Acceptance and cost of hybrid Monte Carlo as the system grows

1. Premises and conventions

I sample the classical canonical distribution of N atoms at temperature T. With mass-weighted coordinates Q and their momenta P, the Hamiltonian is H = |P|²/2 + U(Q), with U smooth. The distribution is exp(−βH)/Z, where β = 1/(k_B T) and Z normalises it.

One move of hybrid Monte Carlo (HMC) draws fresh momenta from the Maxwell distribution, takes n leapfrog steps of length h, and accepts the end point with probability min(1, exp(−Δ)), where

Δ = β(H_end − H_start).

On rejection the old coordinates are kept. The duration of the trajectory is τ = nh. Angle brackets denote the average over starting points. I write μ = ⟨Δ⟩ for the mean of the energy error, σ² for its variance, and a = ⟨min(1, exp(−Δ))⟩ for the acceptance.

I use four premises.

(i) The starting points are in equilibrium, distributed as exp(−βH)/Z.

(ii) The system is a harmonic crystal in a periodic cell with its centre of mass fixed. It has f = 3(N − 1) normal modes with frequencies 0 < ωₖ ≤ ω_max, and ω_max does not depend on N. As N grows, the average of any continuous function over the modes tends to its integral over a density g(ω) normalised to one.

(iii) The duration τ is the same for every N, and the step satisfies hω_max < 2.

(iv) The work of one leapfrog step, force evaluation included, is proportional to N, and the work of a move is that of its steps. I count it in atom-steps, so that one trajectory costs Nn.

Sections 2 and 3 do not use the harmonic form of U. It enters in section 4.

2. The identity for the energy error

One leapfrog step is a half kick, a drift and a second half kick:

P ← P − (h/2)∇U(Q),
Q ← Q + hP,
P ← P − (h/2)∇U(Q).   (1)

Each substep shifts one set of variables by a function of the other set. Its Jacobian matrix is therefore triangular with ones on the diagonal, and its determinant is 1. The map from the starting point Γ = (Q, P) to the end point Γ′ thus preserves phase-space volume.

Each substep is undone by reversing the momenta, applying it again and reversing them back, and the sequence (1) reads the same in both directions. A trajectory followed by a reversal of the momenta is therefore its own inverse, and the reversal leaves H unchanged. The probability flow from Γ to its partner is exp(−βH(Γ)) min(1, exp(−Δ))/Z. This equals the smaller of the two canonical weights, so it is symmetric in the two points. Detailed balance holds, and since drawing fresh momenta also preserves the canonical distribution, premise (i) carries over from one move to the next.

Now I average exp(−Δ). The starting weight cancels, and volume preservation lets me change the integration variable from Γ to Γ′:

⟨exp(−Δ)⟩ = (1/Z) ∫ exp(−βH(Γ′)) dΓ = (1/Z) ∫ exp(−βH(Γ′)) dΓ′ = 1.   (2)

Jensen's inequality gives exp(−μ) ≤ ⟨exp(−Δ)⟩ = 1, so μ ≥ 0.

3. Acceptance for a Gaussian energy error

In this section I suppose that Δ is Gaussian with μ > 0; sections 5 and 7 prove that it becomes so for the harmonic crystal as N → ∞, when the step shrinks so that Nh⁴ tends to a positive constant. Completing the square in the Gaussian integral gives ⟨exp(−Δ)⟩ = exp(−μ + σ²/2). By (2) the exponent vanishes:

σ² = 2μ.   (3)

The density of Δ then has a single parameter,

ρ(Δ) = (4πμ)^(−1/2) exp[−(Δ − μ)²/(4μ)].

Because (Δ − μ)² + 4μΔ = (Δ + μ)², it obeys exp(−Δ)ρ(Δ) = ρ(−Δ). I split the acceptance at Δ = 0. Moves with Δ < 0 are accepted with certainty and contribute the probability that Δ is negative. Moves with Δ > 0 contribute the integral of exp(−Δ)ρ(Δ) = ρ(−Δ) over positive Δ, which is that same probability. With the substitution r = (μ − Δ)/(2√μ), their sum is

a = (2/√π) ∫ exp(−r²) dr, r from √μ/2 to ∞.

By the definition of the complementary error function,

a = erfc(√μ/2).   (4)

4. One normal mode under leapfrog

The steps (1) are linear for a harmonic crystal, and an orthogonal transformation to normal modes separates them. For a mode of frequency ω, with coordinate Q and momentum P, I define

y = √β ωQ,   p = √β P,   x = ωh.

The mode contributes (y² + p²)/2 to βH, so by premise (i) y and p are independent standard normal variables. A half kick is p ← p − xy/2 and the drift is y ← y + xp. Composing the three substeps gives

y′ = (1 − x²/2) y + x p,
p′ = −x(1 − x²/4) y + (1 − x²/2) p.

Premise (iii) gives x < 2, so I can define a real angle and a positive factor,

θ = 2 arcsin(x/2),   χ = √(1 − x²/4).

Then cos θ = 1 − x²/2 and sin θ = xχ, and the step becomes

χy′ = cos θ · χy + sin θ · p,
p′ = −sin θ · χy + cos θ · p.

This is a rotation by θ in the plane of (χy, p), and n steps rotate by nθ. In the original variables v = (y, p), the trajectory is multiplication by the matrix A with rows

(cos nθ,  χ⁻¹ sin nθ) and (−χ sin nθ,  cos nθ),

whose determinant is 1. With I the unit matrix, the energy error of mode k is the quadratic form

Δₖ = ½ vᵀ(AᵀA − I)v.

The covariance matrix of v is I, so the mean of Δₖ is μₖ = (tr AᵀA − 2)/2. The trace is the sum of the squared entries of A, which is 2 + (χ − 1/χ)² sin² nθ. Since (χ − 1/χ)² = (1 − χ²)²/χ² = x⁴/(16χ²), I obtain

μₖ = xₖ⁴ sin²(nθₖ) / [32(1 − xₖ²/4)].   (5)

The total mean is μ = Σ μₖ. The factor multiplying sin² increases with x, so every μₖ is bounded by

m = X⁴ / [32(1 − X²/4)],   X = hω_max.   (6)

The temperature has dropped out of (5), because β was absorbed into y and p.

5. The distribution of the total error

The matrix AᵀA is symmetric and positive with determinant 1, so its eigenvalues are λ and 1/λ, and its trace gives λ + 1/λ = 2 + 2μₖ. Rotating v to the eigenvectors produces two new independent standard normal variables ξ and η, with

Δₖ = ½(λ − 1)ξ² + ½(1/λ − 1)η².

For a standard normal ξ, the average of exp(−κξ²/2) is (1 + κ)^(−1/2), provided that 1 + κ has a positive real part. For 0 ≤ Re t ≤ 1 this condition holds for both κ = t(λ − 1) and κ = t(1/λ − 1). The numbers λ − 1 and 1/λ − 1 have sum 2μₖ and product −2μₖ, so

[1 + t(λ − 1)][1 + t(1/λ − 1)] = 1 + 2μₖ t(1 − t).

The modes are independent, and their averages multiply. With principal square roots,

G(t) = ⟨exp(−tΔ)⟩ = Πₖ [1 + 2μₖ t(1 − t)]^(−1/2).   (7)

At t = 1 this returns the identity (2). Expanding the logarithm gives ln G = −μt + (μ + Σ μₖ²)t² + …, and the coefficient of t² is σ²/2. Hence

σ² = 2μ + 2 Σ μₖ².   (8)

Since Σ μₖ² ≤ mμ, the variance exceeds the Gaussian value (3) by a fraction of at most m.

Now let m → 0 while μ tends to a finite positive value. At any fixed t, replacing each logarithm in ln G by its linear term leaves an error of order Σ μₖ² ≤ mμ, which vanishes. Therefore G(t) → exp[−μt(1 − t)]. For imaginary t this is the characteristic function of a Gaussian with mean μ and variance 2μ. By Lévy's continuity theorem, the distribution of Δ tends to that Gaussian.

6. Bounds on the acceptance at finite N

To control (4) for a finite cell, I write the acceptance rule as

min(1, exp(−Δ)) = exp(−Δ/2) exp(−|Δ|/2)

and insert the Fourier representation

exp(−|Δ|/2) = (1/2π) ∫ exp(−iuΔ) du/(u² + ¼), u from −∞ to ∞.

The average and the integral may be exchanged, because G(½) is finite and 1/(u² + ¼) is integrable. This gives

a = (1/2π) ∫ G(½ + iu) du/(u² + ¼).

On this line t(1 − t) = u² + ¼. I substitute u = ½ tan φ, for which u² + ¼ = 1/(4cos²φ) and du/(u² + ¼) = 2dφ. With the abbreviation c = 1/(2cos²φ), and using the symmetry in φ,

a = (2/π) ∫ Πₖ (1 + cμₖ)^(−1/2) dφ, φ from 0 to π/2.   (9)

The same steps applied to the Gaussian form G = exp[−μt(1 − t)] must reproduce (4), so over the same range

(2/π) ∫ exp(−cμ/2) dφ = erfc(√μ/2).   (10)

The function ln(1 + cμₖ) is concave in μₖ. Between 0 and m it lies below its tangent at the origin and above its chord:

(μₖ/m) ln(1 + cm) ≤ ln(1 + cμₖ) ≤ cμₖ.

I sum over the modes, multiply by −½, exponentiate and integrate over φ. With (9) and (10) the result is

a₋ ≤ a ≤ a₊,
a₋ = erfc(√μ/2),
a₊ = (2/π) ∫ (1 + cm)^(−μ/(2m)) dφ, φ from 0 to π/2.   (11)

The Gaussian formula is thus a lower bound on the acceptance of the harmonic crystal at every size.

7. Scaling with the number of atoms

I let N → ∞ and h → 0 at fixed τ, with n = τ/h an integer. The phase in (5) is

nθₖ = ωₖτ (1 + xₖ²/24 + …).

Because the frequencies are bounded, it tends to ωₖτ uniformly over the modes, while 1 − xₖ²/4 tends uniformly to 1. By premise (ii) the sum over modes becomes an integral, with f/N → 3, so

μ/(Nh⁴) → K = (3/32) ∫ g(ω) ω⁴ sin²(ωτ) dω, ω from 0 to ω_max.   (12)

The constant K is positive, since the sine vanishes at isolated frequencies and g is a density. It depends on the spectrum and on τ, and not on N or T. At the same time (6) gives m → 0. I distinguish three cases.

If Nh⁴ → 0, then μ → 0, and the lower bound in (11) forces a → 1.

If Nh⁴ → ∞, then μ → ∞. Once m ≤ 1, concavity gives ln(1 + cm) ≥ m ln(1 + c), so the integrand of a₊ is at most (1 + c)^(−μ/2). Since c ≥ ½, this tends to zero uniformly, and a → 0.

If Nh⁴ tends to a positive constant, so does μ, and the conditions for the Gaussian limit of section 5 are met. The integrand of a₊ is bounded by 1 and tends to exp(−cμ/2). By dominated convergence and (10) the two bounds meet, and asymptotically

a = erfc(½ h² √(KN)).   (13)

To hold the acceptance at a fixed value between 0 and 1, I must therefore hold μ fixed. The step and the number of steps are then asymptotically

h = (μ/K)^(1/4) N^(−1/4),   n = τ (K/μ)^(1/4) N^(1/4).   (14)

Rounding n to an integer changes h by a fraction of order 1/n, which vanishes in the limit. By premise (iv), the work per trajectory is

Nn = τ (K/μ)^(1/4) N^(5/4).   (15)

8. The optimal acceptance

A run of many moves yields, on average, a accepted trajectories per move. I take as the cost to be minimised the work per accepted trajectory of duration τ, W = Nn/a. With z = √μ/2, so that μ^(1/4) = √(2z), equations (4) and (15) give

W = τ K^(1/4) N^(5/4) / F(z),   F(z) = √(2z) erfc z.   (16)

The crystal, its size and the duration all stand in the prefactor, so the best z is the maximum of F. The derivative of erfc z is −(2/√π) exp(−z²), and setting the derivative of ln F to zero gives

1/(2z) = (2/√π) exp(−z²)/erfc z,

or

exp(z²) erfc z = 4z/√π.   (17)

Shifting the integration variable in the definition of erfc turns the left side into (2/√π) ∫ exp(−r² − 2zr) dr, with r from 0 to ∞. This decreases from 1 as z grows, while the right side increases from 0 without bound, so (17) has a single positive root. The function F is positive and vanishes at z = 0 and as z → ∞, so that root is its maximum. Solving numerically, I find

z* = 0.320,   μ* = 4z*² = 0.409,   a* = erfc z* = 0.651.

The optimal step and the least cost are

h* = [μ*/(KN)]^(1/4),   W* = 1.92 τ K^(1/4) N^(5/4).   (18)

Equation (16) also gives the price of missing the optimum. Tuning to an acceptance of 1/2 multiplies W* by 1.07, and tuning to 4/5 multiplies it by 1.09.

A broad, shallow minimum around a* = 0.651 appears when I plot W/W* from (16) against the acceptance, varying the step at fixed N and τ. The cost rises steeply only towards the ends, where either most trajectories are rejected or each needs many short steps. The prefactor of (16) cancels in the ratio, so in the limit of large N the same curve holds for every spectrum and duration.

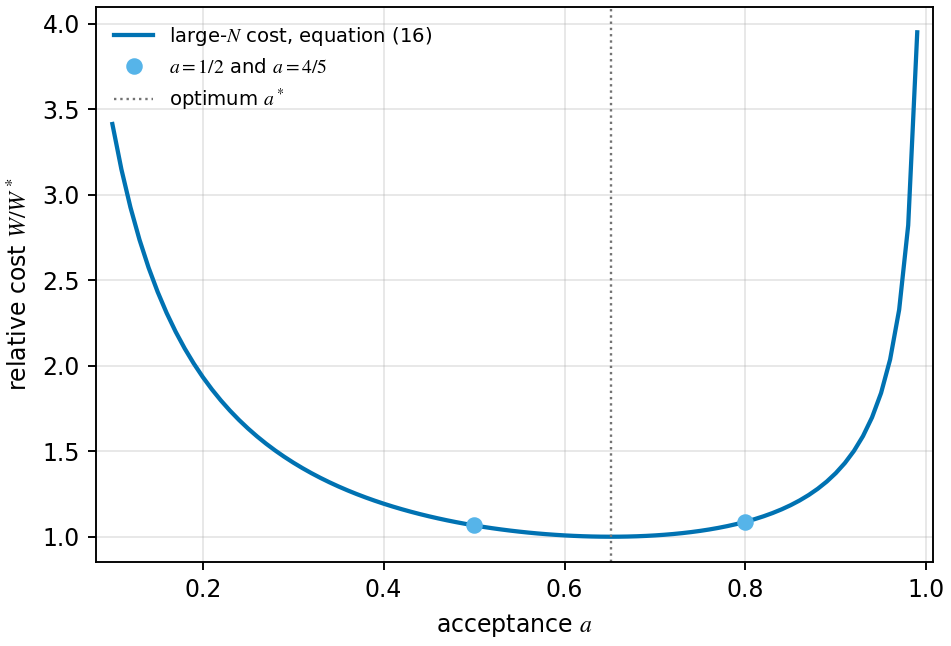

Under premises (i) to (iv) and for N → ∞, the step therefore falls as N^(−1/4), the work per trajectory grows as N^(5/4), and the work per accepted trajectory is least at an acceptance of 0.651.

9. Numerical illustration: diamond supercells at 300 K

I take cells of 64 to 4096 atoms and treat diamond as a classical harmonic solid with an assumed Debye spectrum,

g(ω) = 3ω²/ω_D³ for ω ≤ ω_D,   ω_max = ω_D = k_B Θ/ħ.

In this model each sum over modes is 3(N − 1) times the integral over g, at every size. The inequalities behind (11) hold frequency by frequency, so they hold for these integrals too. For Θ I use the compiled Debye temperature of diamond, 2250 K (Råsander 2015), which gives ω_D = 2.95 × 10¹⁴ s⁻¹. I assume a duration τ = 100 fs. The numbers below are those of this model.

With s = ω/ω_D and b = ω_D τ = 29.5, equation (12) becomes

K = (9/32) ω_D⁴ ∫ s⁶ sin²(bs) ds, s from 0 to 1.

The integral is 0.0661, and K = 1.40 × 10⁻⁴ fs⁻⁴.

For each cell I compute h* from (18), round τ/h* to the nearest integer n, and use the step h = τ/n. I then find μ by integrating the finite-step expression (5) over the spectrum, and the bounds on the acceptance from (6) and (11). The last column is W = Nn/a₋ in atom-steps, an upper bound on the work per accepted trajectory.

N | h* (fs) | n | μ | a₋ | a₊ | W
64 | 2.60 | 38 | 0.564 | 0.5954 | 0.5981 | 4080
216 | 1.92 | 52 | 0.482 | 0.6234 | 0.6242 | 1.80 × 10⁴
512 | 1.54 | 65 | 0.443 | 0.6380 | 0.6383 | 5.22 × 10⁴
1728 | 1.14 | 88 | 0.425 | 0.6448 | 0.6449 | 2.36 × 10⁵
4096 | 0.919 | 109 | 0.420 | 0.6467 | 0.6467 | 6.90 × 10⁵

The longest step belongs to the smallest cell and has hω_D = 0.775, so premise (iii) holds in every row. The gap a₊ − a₋, which bounds the error of the Gaussian formula (4), shrinks from 0.0028 in the smallest cell to 4.0 × 10⁻⁵ in the largest.

The tabulated μ differs from μ* because (18) uses the limiting form (12) and because n is rounded. The acceptance of the largest cell is closer to a* than that of the smallest. Between these two cells the slope of ln W against ln N is 1.23, to be compared with the limiting exponent 5/4.

The temperature fixes the energy scale of the error. At 300 K the optimum corresponds to a mean energy error μ* k_B T = 10.6 meV for the whole cell, in the limit of large N.

If I keep the step of the 64-atom cell for the 4096-atom cell, μ grows in proportion to N − 1 and reaches 36.7. By (11) the acceptance then lies between 1.85 × 10⁻⁵ and 1.92 × 10⁻⁵. Raising the number of steps from 38 to 109, as the N^(1/4) rule prescribes, brings the acceptance to 0.65 and lowers the work per accepted trajectory by a factor of at least 1.18 × 10⁴.